\appendix
\section{Inferring a scaling capture--emission map from recovery data}

\subsection{Trap model and statement of the problem}

A pMOSFET with a thick SiO$_2$ gate oxide is held at a negative gate bias for a stress time $t_s$ and then at a recovery bias for a time $t_r$, at constant temperature. Holes captured by oxide defects shift the threshold voltage, and $R(t_s,t_r)$ denotes the magnitude of the recoverable shift. We model the device by four premises. The defects are independent two-state systems, all neutral before the stress, and none is created or destroyed. Under stress a defect captures a hole with time constant $\tau_c$ and does not emit, while under recovery it emits with time constant $\tau_e$ and does not capture. The shifts caused by charged defects add. Reading the threshold voltage leaves the occupations unchanged.

First-order kinetics gives a defect the occupation $1-e^{-t_s/\tau_c}$ at the end of the stress, and recovery multiplies this by $e^{-t_r/\tau_e}$. Let $g\,d\ln\tau_c\,d\ln\tau_e$ be the shift produced by the defects in one cell of logarithmic times when all of them are charged. The map density $g$ is a voltage, and
\begin{equation}
R(t_s,t_r)=\iint g(\tau_c,\tau_e)\left(1-e^{-t_s/\tau_c}\right)e^{-t_r/\tau_e}\,d\ln\tau_c\,d\ln\tau_e .
\label{eq:map}
\end{equation}

Table~\ref{tab:data} lists readings made up for this exercise and rounded to three figures. Each row belongs to a separate, previously unstressed device. Its three recovery times are chosen so that the ratio $\xi=t_r/t_s$ takes the same values in every row. The logarithm of each reading carries a Gaussian error of standard deviation $\sigma=0.01$, which includes the rounding. The devices differ by a factor that multiplies the whole map, and the logarithm of this factor is Gaussian with standard deviation $\sigma_d=0.02$. All these errors are independent and have zero mean.

\begin{table}[h]
\centering
\caption{Made-up readings of the recoverable shift $R$ in mV.}
\label{tab:data}
\begin{tabular}{rccc}
\hline
$t_s$ (s) & $\xi_1=0.0001$ & $\xi_2=0.1$ & $\xi_3=100$\\
\hline
$1$ & $7.09$ & $4.63$ & $1.78$\\
$10$ & $10.9$ & $7.38$ & $2.74$\\
$100$ & $18.3$ & $12.3$ & $4.65$\\
$1000$ & $28.5$ & $18.6$ & $7.01$\\
$10000$ & $45.5$ & $30.5$ & $11.6$\\
\hline
\end{tabular}
\end{table}

The problem is to decide whether the readings are compatible with a map of scaling form, to infer the parameters of that map with their errors, and to project the stress time at which the shift without recovery reaches $V_c=100$~mV.

\subsection{The scaling condition}

Relaxation is called universal if the normalised recovery curve $R(t_s,t_r)/R(t_s,0)$ depends on the two times through $\xi$ alone. Consider a map of the form
\begin{equation}
g=A\left(\frac{\tau_c}{t_0}\right)^{n}f\!\left(\frac{\tau_e}{\tau_c}\right),\qquad
\int f(\rho)\,d\ln\rho=1,\qquad 0<n<1,
\label{eq:scal}
\end{equation}
where $f\ge0$, $A$ is a voltage and $t_0$ is a reference time. We change variables to $\rho=\tau_e/\tau_c$ and $v=t_s/\tau_c$. In the logarithms this substitution has a Jacobian of unit modulus, and $t_r/\tau_e=v\xi/\rho$. Equation~\eqref{eq:map} becomes
\begin{equation}
R=A\left(\frac{t_s}{t_0}\right)^{n}\int d\ln\rho\,f(\rho)\int_0^\infty v^{-n-1}\left(1-e^{-v}\right)e^{-v\xi/\rho}\,dv .
\label{eq:sub}
\end{equation}
Both limits on $n$ follow from the inner integral. Its integrand behaves as $v^{-n}$ for $v\to0$, so convergence at long capture times requires $n<1$. At $\xi=0$ it falls as $v^{-n-1}$ for $v\to\infty$, so a finite $R(t_s,0)$ requires $n>0$.

For $c\ge0$, integration by parts gives
\begin{equation}
\int_0^\infty v^{-n-1}\left(1-e^{-cv}\right)dv=\frac{\Gamma(1-n)}{n}\,c^{n}.
\end{equation}
With $b=\xi/\rho$, the inner integral in Eq.~\eqref{eq:sub} is the difference between the cases $c=1+b$ and $c=b$. Hence
\begin{equation}
R(t_s,t_r)=V_0\left(\frac{t_s}{t_0}\right)^{n}r(\xi),\qquad V_0=\frac{\Gamma(1-n)}{n}\,A,
\label{eq:R}
\end{equation}
where
\begin{equation}
r(\xi)=\int f(\rho)\,k(\xi/\rho)\,d\ln\rho,\qquad k(b)=(1+b)^n-b^n .
\label{eq:r}
\end{equation}
This is the form $R=t_s^nH(t_r/t_s)$, with $H=V_0t_0^{-n}r$. The kernel has $k(0)=1$, decreases strictly because $n<1$, and approaches zero as $nb^{n-1}$. Thus $r$ falls from $r(0)=1$ to zero. It is the normalised recovery curve for every stress time, and the relaxation is universal.

Conversely, suppose that a continuous map gives $R(\lambda t_s,\lambda t_r)=\lambda^nR(t_s,t_r)$ for all $\lambda>0$. Rescaling the integration variables in Eq.~\eqref{eq:map} shows that the maps $g(\lambda\tau_c,\lambda\tau_e)$ and $\lambda^ng(\tau_c,\tau_e)$ produce the same shift. The derivative $\partial R/\partial t_s$ is a double Laplace transform in the rates $1/\tau_c$ and $1/\tau_e$, so the uniqueness theorem makes the two maps equal. The choice $\lambda=t_0/\tau_c$ then returns the functional form of Eq.~\eqref{eq:scal}.

A map of finite total weight cannot follow Eq.~\eqref{eq:scal} to arbitrarily long capture times. Let it be cut off outside $\tau_{\min}<\tau_c<\tau_{\max}$. In the two omitted regions the occupation is at most $1$ and $t_s/\tau_c$, respectively. Integrating these bounds shows that the omitted shift $\Delta R$ obeys
\begin{equation}
0\le\frac{\Delta R}{R(t_s,0)}\le\frac{(\tau_{\min}/t_s)^n}{\Gamma(1-n)}+\frac{n\,(t_s/\tau_{\max})^{1-n}}{\Gamma(2-n)}
\label{eq:cut}
\end{equation}
at every recovery time. In the inversion we take the limit in which both terms vanish.

\subsection{A forward model for slow recovery}

To describe slow recovery with two parameters, we assume that the ratio of emission to capture time has a lower edge $\rho_0$ and a power-law tail of exponent $\beta>0$:
\begin{equation}
f(\rho)=\beta\,(\rho_0/\rho)^{\beta}\quad(\rho\ge\rho_0),\qquad f(\rho)=0\quad(\rho<\rho_0).
\label{eq:f}
\end{equation}
The weight above $\rho$ is $(\rho_0/\rho)^\beta$, so the median ratio is $\rho_m=2^{1/\beta}\rho_0$. With $a=\xi/\rho_0$, the substitutions $u=\beta\ln(\rho/\rho_0)$ and $b=\xi/\rho$ turn Eq.~\eqref{eq:r} into
\begin{equation}
r=\int_0^\infty e^{-u}k\!\left(ae^{-u/\beta}\right)du=\beta a^{-\beta}\int_0^a b^{\beta-1}k(b)\,db .
\label{eq:rint}
\end{equation}
Euler's integral for the hypergeometric function evaluates the first term of $k$, and the second term is a power:
\begin{equation}
r={}_2F_1(-n,\beta;\beta+1;-a)-\frac{\beta}{\beta+n}\,a^n .
\label{eq:closed}
\end{equation}
For $\beta<1-n$ the last integral in Eq.~\eqref{eq:rint} converges as $a\to\infty$, and the recovery ends as $r\propto\xi^{-\beta}$. Differentiating the same expression gives the logarithmic slope
\begin{equation}
D(a)\equiv-\frac{d\ln r}{d\ln a}=\beta\left[1-\frac{k(a)}{r}\right],\qquad 0<D<\beta .
\label{eq:D}
\end{equation}
The inequalities hold because $r$ is an average of $k$ over arguments below $a$, so that $r>k(a)>0$. The unknowns of the problem are now $n$, $V_0$, $\rho_0$ and $\beta$.

\subsection{The exponent and two tests of scaling}

Label the rows by $i=1,\dots,5$ and the columns by $j=1,2,3$. Put $y_{ij}=\ln(R_{ij}/\mathrm{mV})$ and $x_i=\ln(t_{s,i}/t_0)$. We choose $t_0=100$~s, the geometric mean of the stress times, so that $\sum_ix_i=0$. By Eq.~\eqref{eq:R},
\begin{equation}
y_{ij}=nx_i+h_j+d_i+\epsilon_{ij},\qquad h_j=\ln(V_0/\mathrm{mV})+\ln r(\xi_j),
\label{eq:lin}
\end{equation}
where $d_i$ is the device error and $\epsilon_{ij}$ the reading error. Because every row is sampled at the same ratios, the unknown function $f$ enters through three constants $h_j$. With row means $\bar y_i$ and $S=\sum_ix_i^2=53.0$, least squares gives
\begin{equation}
\hat n=\frac1S\sum_ix_i\bar y_i,\qquad \hat h_j=\frac15\sum_iy_{ij}.
\label{eq:est}
\end{equation}

The row means are independent and have variance $\sigma_d^2+\sigma^2/3$. Two readings in the same row have covariance $\sigma_d^2$. It follows that
\begin{equation}
\sigma_n^2=\frac{\sigma_d^2+\sigma^2/3}{S},\qquad
\operatorname{cov}(\hat h_j,\hat h_l)=\frac{\sigma^2\delta_{jl}+\sigma_d^2}{5}.
\label{eq:cov}
\end{equation}
The covariance of $\hat n$ with each $\hat h_j$ is proportional to $\sum_ix_i$ and vanishes. Table~\ref{tab:data} yields
\begin{equation}
\hat n=0.2036\pm0.0029,\qquad
(\hat h_1,\hat h_2,\hat h_3)=(2.8844,\ 2.4764,\ 1.5040).
\end{equation}
Here and below, quoted errors are one standard deviation. The exponent lies in the range required by Eq.~\eqref{eq:scal}, and its estimate makes no use of Eq.~\eqref{eq:f}.

The residuals test two separate statements. Collapse of the recovery curves means that $y_{ij}$ is a row term plus a column term, apart from the reading errors. Power-law growth means that the row terms are linear in $x_i$. With the grand mean $\bar y$, the corresponding statistics are
\begin{align}
\chi_1^2&=\frac{1}{\sigma^2}\sum_{i,j}\left(y_{ij}-\bar y_i-\hat h_j+\bar y\right)^2,\\
\chi_2^2&=\frac{1}{\sigma_d^2+\sigma^2/3}\sum_i\left(\bar y_i-\bar y-\hat nx_i\right)^2 .
\end{align}
The device errors cancel in $\chi_1^2$. If Eq.~\eqref{eq:lin} holds, Cochran's theorem gives these statistics chi-squared distributions with $(5-1)(3-1)=8$ and $5-2=3$ degrees of freedom. Such a distribution with $\nu$ degrees of freedom has mean $\nu$ and standard deviation $\sqrt{2\nu}$. The readings give $\chi_1^2=8.8$ and $\chi_2^2=3.8$, each within one standard deviation of its mean. They are compatible with both the collapse and the power law.

\subsection{Amplitude and shape of the map}

Collect the remaining unknowns in $\theta=(\ln(V_0/\mathrm{mV}),\ \ln\rho_0,\ \beta)^{T}$ and write $r_j=r(\xi_j)$. Setting $h_j=\hat h_j$ and $n=\hat n$ gives three equations. The amplitude drops out of their differences,
\begin{equation}
\ln\frac{r_2}{r_1}=\hat h_2-\hat h_1,\qquad \ln\frac{r_3}{r_2}=\hat h_3-\hat h_2 .
\end{equation}
We solve this pair numerically for $\rho_0$ and $\beta$ with Eq.~\eqref{eq:closed}, and then obtain $V_0=e^{\hat h_1}/r_1$ in mV:
\begin{equation}
V_0=19.99\ \mathrm{mV},\qquad \rho_0=0.096,\qquad \beta=0.1502.
\label{eq:sol}
\end{equation}
Three parameters have been fitted to three numbers, so no residual is left to test Eq.~\eqref{eq:f}. These values are conditional on that assumed form.

The solution satisfies $\beta<1-n$, so the inferred recovery has the tail $\xi^{-\beta}$. The median ratio is $\rho_m=9.7$: at each capture time, half the weight of the map has an emission time longer than this multiple of $\tau_c$. At $\xi_3$ a fraction $0.225$ of the shift remains. For a model oxide with assumed thickness $t_{\mathrm{ox}}=30$~nm and assumed relative permittivity $\varepsilon_r=4$, and with the holes placed at the channel interface, $V_0$ corresponds to a sheet density $\varepsilon_r\varepsilon_0V_0/(qt_{\mathrm{ox}})=1.5 \times 10^{10}\ \mathrm{cm}^{-2}$ at the end of a stress of length $t_0$. Here $q$ is the elementary charge.

The plot below shows the readings divided by $V_0(t_s/t_0)^n$, together with the recovery curve $r(\xi)$ of Eq.~\eqref{eq:closed} for $n=0.2036$, $\rho_0=0.096$ and $\beta=0.1502$. At each ratio the readings for the five stress times nearly coincide, and the curve passes through the three groups by construction. It falls slowly from unity for $\xi\ll\rho_0$ and joins the tail $\propto\xi^{-\beta}$, a straight line on these axes, for $\xi\gg\rho_0$.

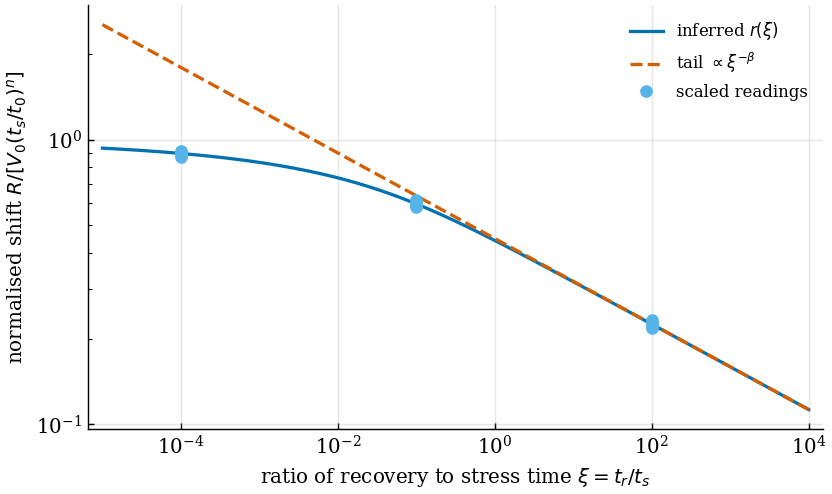

\subsection{Propagation of the errors}

We work to first order in the errors. Varying $h_j$ in Eq.~\eqref{eq:lin} gives
\begin{equation}
\delta h=J\,\delta\theta+p\,\delta n,\qquad (J_{j1},J_{j2},J_{j3})=(1,D_j,Q_j),
\label{eq:var}
\end{equation}
where $D_j=D(a_j)$ and $a_j=\xi_j/\rho_0$. The derivatives $Q_j=\partial\ln r_j/\partial\beta$ and $p_j=\partial\ln r_j/\partial n$ follow by differentiating $f$ and $k$, respectively, under the integral in Eq.~\eqref{eq:r}. With $b=a_je^{-u/\beta}$,
\begin{align}
Q_j&=\frac{1}{\beta r_j}\int_0^\infty(1-u)\,e^{-u}k(b)\,du,\\
p_j&=\frac{1}{r_j}\int_0^\infty e^{-u}\left[(1+b)^n\ln(1+b)-b^n\ln b\right]du .
\end{align}
At the solution~\eqref{eq:sol},
\begin{equation}
J=\begin{pmatrix}1&0.0238&-0.449\\1&0.113&-2.53\\1&0.150&-8.76\end{pmatrix},\qquad
p=\begin{pmatrix}1.14\\2.20\\2.49\end{pmatrix}.
\end{equation}
The determinant of $J$ is $-0.478$. Since it is nonzero, the solution is locally unique by the inverse function theorem, and Eq.~\eqref{eq:var} can be inverted:
\begin{equation}
\delta\theta=J^{-1}\delta h-w\,\delta n,\qquad
w=J^{-1}p=(0.847,\ 12.7,\ 0.030)^{T}.
\label{eq:inv}
\end{equation}

The first column of $J$ consists of ones, so $J^{-1}(1,1,1)^T=e_1\equiv(1,0,0)^T$. An error common to all three $\hat h_j$ therefore changes the amplitude and leaves the shape parameters unchanged. Since $\delta h$ and $\delta n$ are uncorrelated, Eqs.~\eqref{eq:cov} and \eqref{eq:inv} give the covariance matrix of $\theta$ as
\begin{equation}
C=C^{0}+\sigma_n^2\,ww^{T},\qquad
C^{0}=\frac{\sigma^2}{5}\,J^{-1}(J^{-1})^{T}+\frac{\sigma_d^2}{5}\,e_1e_1^{T}.
\label{eq:C}
\end{equation}
The device scatter thus reaches $\rho_0$ and $\beta$ through the exponent alone. The standard deviations are $0.22$~mV for $V_0$, $0.11$ for $\ln\rho_0$ and $0.0015$ for $\beta$.

The relative error of $\rho_0$ is more than five times that of $V_0$, and slow recovery sets a lower bound on it. Let $m_j$ be the entries of the second row of $J^{-1}$. They satisfy $\sum_jm_j=0$ and $\sum_jm_jD_j=1$, hence $\sum_jm_j(D_j-\beta/2)=1$. Equation~\eqref{eq:D} gives $|D_j-\beta/2|<\beta/2$, so the Cauchy--Schwarz inequality implies $\sum_jm_j^2>4/(3\beta^2)$. Therefore
\begin{equation}
\sqrt{C_{22}}>\frac{2\sigma}{\sqrt{15}\,\beta}=0.034
\end{equation}
for any choice of the three ratios $\xi_j$. The bound grows as $1/\beta$ when the tail of the recovery becomes flatter.

The errors of $\ln\rho_0$ and $\beta$ have the correlation coefficient $0.84$, which enters any quantity that depends on both. For the median, $\delta\ln\rho_m=\delta\theta_2-\kappa\,\delta\theta_3$ with $\kappa=(\ln2)/\beta^2$, so
\begin{equation}
\operatorname{var}(\ln\rho_m)=C_{22}-2\kappa C_{23}+\kappa^2C_{33}.
\end{equation}
The standard deviation is $0.072$. Owing to the positive correlation, the median has a smaller relative error than the edge.

For a quantity that combines amplitude and exponent with a fixed coefficient $\Lambda$, Eq.~\eqref{eq:inv} gives
\begin{equation}
\operatorname{var}(\delta\theta_1+\Lambda\,\delta n)=C^0_{11}+(\Lambda-w_1)^2\sigma_n^2 .
\label{eq:comb}
\end{equation}
The logarithm of the map amplitude $A=nV_0/\Gamma(1-n)$ is of this kind, with $\Lambda=1/n+\psi(1-n)$ and $\psi$ the digamma function. The result is $A=(3.48\pm0.05)$~mV.

\subsection{Lifetime projection and systematic errors}

Define the lifetime $t_L$ by $R(t_L,0)=V_c$ for a device with $d_i=0$, at the stress bias and temperature of the readings. Equation~\eqref{eq:R} gives
\begin{equation}
L\equiv\ln\frac{t_L}{t_0}=\frac1n\ln\frac{V_c}{V_0},\qquad
\delta L=-\frac{\delta\theta_1+L\,\delta n}{n}.
\end{equation}
Applying Eq.~\eqref{eq:comb} with $\Lambda=L$, we find
\begin{equation}
\sigma_L=\frac1n\sqrt{C^0_{11}+(L-w_1)^2\sigma_n^2}.
\end{equation}
The model lifetime is $t_L=2.7 \times 10^{5}$~s with $\sigma_L=0.11$, and the term in $\sigma_n^2$ supplies $78$\% of the variance. The projection presupposes that the scaling form extends to capture times beyond $t_L$. By Eq.~\eqref{eq:cut}, an upper cutoff lowers the shift at $t_L$ by a fraction smaller than $\sigma$ if $\tau_{\max}$ exceeds $48\,t_L$.

A systematic error arises if the exponent is taken from readings at a fixed delay $t_M$ instead of a fixed ratio. The ratio $t_M/t_s$ then falls as the stress time grows, and Eqs.~\eqref{eq:R} and \eqref{eq:D} give the apparent exponent
\begin{equation}
n_{\mathrm{app}}=\frac{\partial\ln R(t_s,t_M)}{\partial\ln t_s}=n+D\!\left(\frac{t_M}{\rho_0t_s}\right).
\end{equation}
It lies between $n$ and $n+\beta$. For $t_M=1$~s and $t_s=t_0$, the inferred map gives $n_{\mathrm{app}}=0.274$ and a reading of $14.7$~mV. A power law through this reading with this exponent reaches $V_c$ at $1.1 \times 10^{5}$~s. That time is shorter than $t_L$, and the logarithms of the two differ by more than $5\sigma_L$.

A second systematic error arises if the readings contain a non-recovering shift $\varphi V_0(t_s/t_0)^n$ with the same exponent. It adds $\ln(1+\varphi/r_j)$ to $y_{ij}$. This term depends on the column alone, so $\hat n$, $\chi_1^2$ and $\chi_2^2$ are unchanged, and neither test of scaling detects it. To first order in $\varphi$, Eq.~\eqref{eq:inv} gives the bias
\begin{equation}
\delta\theta=\varphi\,J^{-1}\left(1/r_1,\ 1/r_2,\ 1/r_3\right)^{T}.
\end{equation}
For an assumed $\varphi=0.01$, the inferred $\ln V_0$ changes by $0.010$, $\ln\rho_0$ by $-0.047$ and $\beta$ by $-0.0047$. The non-recovering part is thus read as a flatter recovery tail, and the bias in $\beta$ exceeds twice its statistical error.